# How much of the fibre's light enters the nitride guide?

Dear colleague,

The coupling between your fibre and the silicon nitride guide follows from four lengths: two radii for the fibre mode and two for the chip mode. The problem below turns your kind of data into an efficiency, then into a choice of fibre. The data describe a model chip and a model fibre.

## The problem

Light of vacuum wavelength 780 nm passes from a fibre into a silicon nitride guide through a flat facet. At this wavelength:

- the fibre mode is circular, with a mode-field diameter of 5.0 µm, measured between the points where the intensity is $1/e^2$ of its peak;
- the chip mode has an intensity full width at half maximum of $F_x=$ 2.0 µm parallel to the chip surface and $F_y=$ 1.2 µm perpendicular to it.

Take both modes as Gaussian, centred on the same axis, with flat phase fronts at the facet and the same linear polarisation. The principal axes of the chip mode are $x$ and $y$. The joint is free of reflection, absorption and scattering.

1. What fraction of the fibre's power enters the guided mode, and what is the loss in decibels?
2. Which mode-field diameter of a circular fibre gives the largest coupling to this chip, and how large is it?
3. Which range of mode-field diameters gives a coupling of at least 0.90?
4. A second fibre mode has the chip mode's shape, but both its radii are larger by a factor of 1.1. What fraction of the power is lost? What if the factor is 1.2?

## From fields to power

Let $E_1(x,y)$ be the field that arrives at the facet and $E_2(x,y)$ the field of the guided mode. I use the scalar model in which the transverse field is continuous across the joint and the power is $C\int|E|^2\,dx\,dy$, with the same constant $C$ on both sides.

Split the arriving field into a guided part and a remainder:

$$E_1=cE_2+E_r,\qquad \int E_2^*E_r\,dx\,dy=0 .$$

The remainder is orthogonal to the guided mode and carries none of its power. Multiplying by $E_2^*$ and integrating gives

$$c=\frac{\int E_2^*E_1\,dx\,dy}{\int |E_2|^2\,dx\,dy}.$$

The guided power is $C|c|^2\int|E_2|^2\,dx\,dy$. Dividing it by the arriving power gives the power coupling

$$\eta=\frac{\left|\int E_2^*E_1\,dx\,dy\right|^2}{\int|E_1|^2\,dx\,dy\;\int|E_2|^2\,dx\,dy}.$$

Exchanging the labels 1 and 2 leaves $\eta$ unchanged, so within this model the coupling from chip to fibre has the same value.

## The Gaussian integrals

For mode $j=1,2$, write

$$E_j=A_j\exp\left(-\frac{x^2}{w_{jx}^2}-\frac{y^2}{w_{jy}^2}\right).$$

Here $w$ is a *field radius*: the distance at which the field falls to $1/e$ of its peak along a principal axis. The intensity there is $1/e^2$ of its peak, so the mode-field diameter is $2w$. The flat phase fronts make each $A_j$ a constant, and it cancels from $\eta$.

The integrals factor into an $x$ part and a $y$ part. For $x$,

$$\int_{-\infty}^{\infty}e^{-x^2(1/w_{1x}^2+1/w_{2x}^2)}dx
=\frac{\sqrt{\pi}\,w_{1x}w_{2x}}{\sqrt{w_{1x}^2+w_{2x}^2}},$$

$$\int_{-\infty}^{\infty}e^{-2x^2/w_{jx}^2}dx=w_{jx}\sqrt{\frac{\pi}{2}}.$$

Squaring the first and dividing by the product of the two normalisation integrals gives the factor for one axis:

$$\eta_x=\frac{\pi w_{1x}^2w_{2x}^2}{w_{1x}^2+w_{2x}^2}\,
\frac{2}{\pi w_{1x}w_{2x}}
=\frac{2w_{1x}w_{2x}}{w_{1x}^2+w_{2x}^2}.$$

The $y$ factor has the same form. Their product is

$$\boxed{\eta=\frac{4w_{1x}w_{2x}w_{1y}w_{2y}}
{(w_{1x}^2+w_{2x}^2)(w_{1y}^2+w_{2y}^2)}}$$

The wavelength has no separate place in this expression. It enters through the radii, which must all belong to the same wavelength.

## 1. The coupling of the given fibre

The two modes are specified by different kinds of width, so these must first be put on the same footing. Along $x$ the chip's intensity is proportional to $e^{-2x^2/w_{2x}^2}$. It reaches one half at $x=w_{2x}\sqrt{(\ln 2)/2}$, and the full width is twice this distance:

$$F_x=w_{2x}\sqrt{2\ln2},\qquad w_{2x}=\frac{F_x}{\sqrt{2\ln2}},$$

and likewise for $y$. The fibre radius is half its mode-field diameter.

| Axis | Fibre radius (µm) | Chip radius (µm) | Axis factor |
|---|---:|---:|---:|
| $x$ | 2.50 | 1.70 | 0.930 |
| $y$ | 2.50 | 1.02 | 0.699 |

Each axis factor is a ratio of µm² to µm², hence a pure number. Their product is

$$\eta=\eta_x\eta_y=0.650.$$

The loss is $-10\log_{10}\eta=$ 1.87 dB.

The conversion of widths matters. If you entered $F_x$ and $F_y$ as if they were mode-field diameters, you would get 0.313 instead of 0.650. Diameters may replace radii in the formula, because a common factor cancels, but all of them must follow the same definition.

## 2. The best circular fibre

You could differentiate $\eta$ with respect to the fibre radius. A change of variables shows the reason for the answer as well. Since $2/(r+1/r)=1/\cosh(\ln r)$,

$$\eta=\frac{1}{\cosh u_x\cosh u_y},\qquad
u_x=\ln\frac{w_{1x}}{w_{2x}},\quad u_y=\ln\frac{w_{1y}}{w_{2y}}.$$

With $S=u_x+u_y$ and $D=u_x-u_y$, the identity $2\cosh u_x\cosh u_y=\cosh S+\cosh D$ gives

$$\eta=\frac{2}{\cosh S+\cosh D},$$

$$S=\ln\frac{w_{1x}w_{1y}}{w_{2x}w_{2y}},\qquad
D=\ln\frac{w_{1x}/w_{1y}}{w_{2x}/w_{2y}}.$$

So $S$ measures the mismatch in *area* and $D$ the mismatch in *aspect ratio*. For your fibre, $\cosh S=$ 1.94 and $\cosh D=$ 1.13.

Now let the fibre be circular with radius $w$. Then

$$S=2\ln\frac{w}{\sqrt{w_{2x}w_{2y}}},\qquad D=\ln\frac{w_{2y}}{w_{2x}}.$$

Changing $w$ changes $S$ and leaves $D$ alone. Since $\cosh S$ has its minimum, 1, at $S=0$, the best radius is the geometric mean of the chip radii:

$$w_{\rm best}=\sqrt{w_{2x}w_{2y}}=1.32\ \mu\mathrm{m}.$$

The corresponding mode-field diameter is 2.63 µm. Setting $S=0$ and using $\cosh D=(w_{2x}^2+w_{2y}^2)/(2w_{2x}w_{2y})$,

$$\eta_{\rm max}=\frac{2}{1+\cosh D}
=\frac{4w_{2x}w_{2y}}{(w_{2x}+w_{2y})^2}=0.938.$$

The loss falls to 0.280 dB, and the transmitted power rises by a factor of 1.44 compared with the original fibre.

The maximum depends on the ratio $w_{2x}/w_{2y}=F_x/F_y$ alone. An error in your camera's magnification that is common to both axes therefore shifts the best fibre diameter but leaves $\eta_{\rm max}$ unchanged. The loss that remains comes from the aspect ratio. To remove it, you must reshape one of the modes.

## 3. The acceptable range of fibres

Let $\eta_0=$ 0.90 be the required coupling. It lies below $\eta_{\rm max}$, so a range exists. The condition $\eta\ge\eta_0$ becomes

$$\cosh S\le\frac{2}{\eta_0}-\cosh D .$$

Because $S=2\ln(w/w_{\rm best})$, the limiting radii are

$$w_\pm=w_{\rm best}\exp\left[\pm\frac12\,
\operatorname{arcosh}\left(\frac{2}{\eta_0}-\cosh D\right)\right].$$

Doubling them gives mode-field diameters from 2.13 µm to 3.24 µm. The original fibre, at 5.0 µm, lies above this range.

The mode-field diameter of a circular fibre is varied in the figure, which shows the coupling $\eta$ to the chip mode with $F_x=$ 2.0 µm and $F_y=$ 1.2 µm held fixed. The curve peaks at 2.63 µm, and its two crossings with the line at $\eta_0=$ 0.90 mark the ends of the acceptable range.

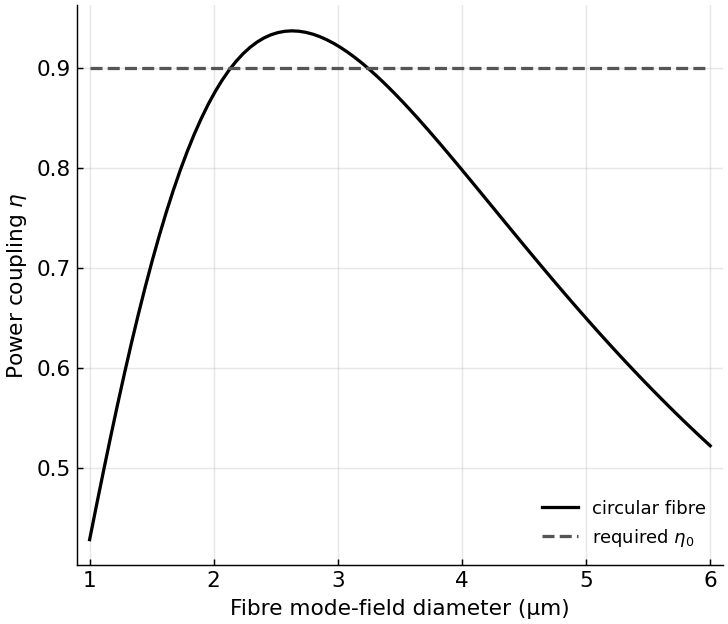

The limits satisfy $w_+w_-=w_{\rm best}^2$. The tolerance is thus symmetric in the *ratio* of sizes: a fibre mode too large by a given factor couples as well as one too small by that factor.

## 4. A small mismatch in size

If both fibre radii equal the chip radii multiplied by $k$, then $u_x=u_y=\ln k$, and the lost fraction is

$$1-\eta=1-\frac{1}{\cosh^2(\ln k)}=\tanh^2(\ln k)
=\left(\frac{k^2-1}{k^2+1}\right)^2.$$

For $k=$ 1.1 the lost fraction is 0.00903; for $k=$ 1.2 it is 0.0325.

To see the general rule, expand $\eta=1/(\cosh u_x\cosh u_y)$ about a perfect match. Each hyperbolic cosine begins as $1+u^2/2$, so the linear term vanishes and

$$1-\eta=\frac{u_x^2+u_y^2}{2}+\text{terms of fourth order}.$$

If $w_{1x}=w_{2x}(1+\delta_x)$ and $w_{1y}=w_{2y}(1+\delta_y)$, then $u=\delta$ to first order on each axis. The leading loss is therefore $(\delta_x^2+\delta_y^2)/2$: second order in the size mismatch.

For $k=$ 1.1 the quadratic term in $u$ gives 0.00908, against 0.00903 from the full formula. Going from $k=$ 1.1 to $k=$ 1.2 doubles $\delta$ and multiplies the loss by 3.60; the leading term in $\delta$ alone would give 4.

For your bench: convert every width to the same definition, then match both the area and the aspect ratio of the modes.